# Where does the copper end and the melt begin?

**Student:** I have a planar crystal–melt interface of copper in a window of length $L$, and I drew the dividing plane in the middle, at $z_0=L/2$. The excess energy there is my answer.

**Lecturer:** Let's see whether it survives moving the plane. Conventions first: $z$ is normal to the interface, crystal $a$ lies at low $z$, melt $b$ at high $z$. The window runs from $0$ to $L$, with both ends in bulk. The density $c(z)$ is averaged over the cross-section $A$ and over a lattice period, and $n=N/A=\int_0^L c\,dz$. Your readings?

**Student:** These are made for the exercise and rounded as data are. The errors are standard deviations.

| Quantity | Reading | Error |
|---|---|---|
| window $L$ (nm) | 12.00 | none |
| atoms per area $n$ (nm⁻²) | 931.85 | 0.05 |
| crystal density $c^a$ (nm⁻³) | 79.21 | 0.01 |
| melt density $c^b$ (nm⁻³) | 76.04 | 0.01 |
| energy per area $e$ (eV nm⁻²) | 60.10 | 0.05 |
| melt energy density $u^b$ (eV nm⁻³) | 9.88 | 0.02 |

Energies are counted from the bulk crystal's energy per atom, taken as free of error, so $u^a=0$.

**Lecturer:** We want two unknowns: the equimolar position $z_e$, where the excess of atoms vanishes, and the excess energy $U_e$ per area at that plane. For a plane at $z_0$,

$$\Gamma(z_0)=n-c^a z_0-c^b(L-z_0).$$

Move it by $d$ into the melt. The crystal's reference volume grows by $Ad$ and the melt's shrinks by $Ad$, so

$$\Gamma(z_0+d)=\Gamma(z_0)-(c^a-c^b)\,d.$$

The same algebra holds for the excess per area of energy, entropy or free energy, with its own bulk densities.

**Student:** So the excess is whatever I like. Why is one plane better?

**Lecturer:** Shift the energy zero so that each atom gains $\varepsilon$. The excess energy changes by $\varepsilon\Gamma$. At $\Gamma=0$ it doesn't change at all. With $\Delta c=c^a-c^b$, that plane is at

$$z_e=z_0+\frac{\Gamma(z_0)}{\Delta c}=\frac{n-c^bL}{\Delta c}.$$

**Student:** My density jump is 4.0 percent of the crystal density. At mid-window I get $\Gamma=$ 0.35 nm⁻², hence $z_e=$ 6.110 nm. That is a shift of 0.11 nm. Who cares?

**Lecturer:** Your energy does. With $u^a=0$,

$$U_e=e-u^b(L-z_e).$$

The plot below shows the excess energy against the position $z_0$ of the plane, with your readings held fixed and the energy zero either kept or shifted by $\varepsilon=\pm$2 eV per atom. At mid-window the three lines disagree; at $z_e$ they cross, and the choice of zero no longer matters.

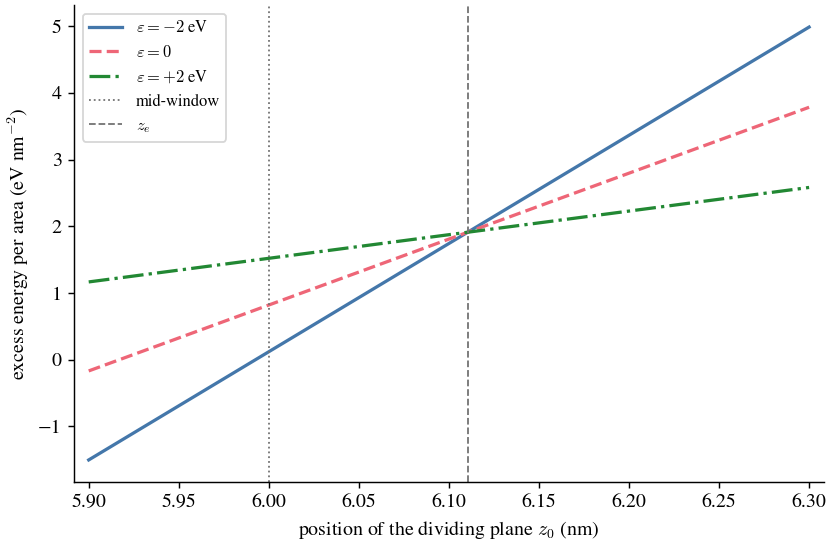

**Student:** At mid-window the excess is 0.82 eV nm⁻². At $z_e$ it is 1.91 eV nm⁻², or 0.31 J m⁻². More than double! But perhaps the shift is noise.

**Lecturer:** Then carry the errors through. Differentiate $\Delta c\,z_e+c^bL=n$ at fixed $L$:

$$\Delta c\,dz_e=dn-z_e\,dc^a-(L-z_e)\,dc^b.$$

For small, independent errors, with $\sigma_c$ the error of either density,

$$\sigma_z=\frac{\sqrt{\sigma_n^2+\left[z_e^2+(L-z_e)^2\right]\sigma_c^2}}{\Delta c}.$$

**Student:** That gives 0.031 nm. The shift is more than three times its error. And the small jump sits in the denominator.

**Lecturer:** Yes: at the same $z_e$ and the same data errors, half the jump means twice the error. For the energy,

$$dU_e=de-(L-z_e)\,du^b+u^b\,dz_e.$$

If the energy readings err independently of each other and of the count and densities,

$$\sigma_U=\sqrt{\sigma_e^2+(L-z_e)^2\sigma_u^2+(u^b)^2\sigma_z^2}.$$

**Student:** So $U_e=$ 1.91 ± 0.33 eV nm⁻². The last term outweighs the other two together, so the position is what I should improve. But I object to "independent". What if both densities share one error?

**Lecturer:** Set $dc^a=dc^b=dc$. The two coefficients add up to $L$:

$$\Delta c\,dz_e=dn-L\,dc,\qquad \sigma_z'=\frac{\sqrt{\sigma_n^2+L^2\sigma_c^2}}{\Delta c}.$$

**Student:** Now 0.041 nm, and the error of $U_e$ rises to 0.42 eV nm⁻². The shift still exceeds twice its error. Fine, but does this mean the density jumps abruptly at $z_e$?

**Lecturer:** No. Split the integral for $n$ at $z_e$ and set $\Gamma(z_e)=0$:

$$\int_0^{z_e}\left[c^a-c(z)\right]dz=\int_{z_e}^{L}\left[c(z)-c^b\right]dz.$$

That is the equal-area rule. Try a linear ramp of width $w$, centred on $z_e$ and lying inside the window. Each side equals $\Delta c\,w/8$, whatever $w$ is.

**Student:** So the count gives me the position and says nothing about the width of that ramp.

**Lecturer:** Right. Report $z_e$ and $U_e$ with their errors, and name the plane.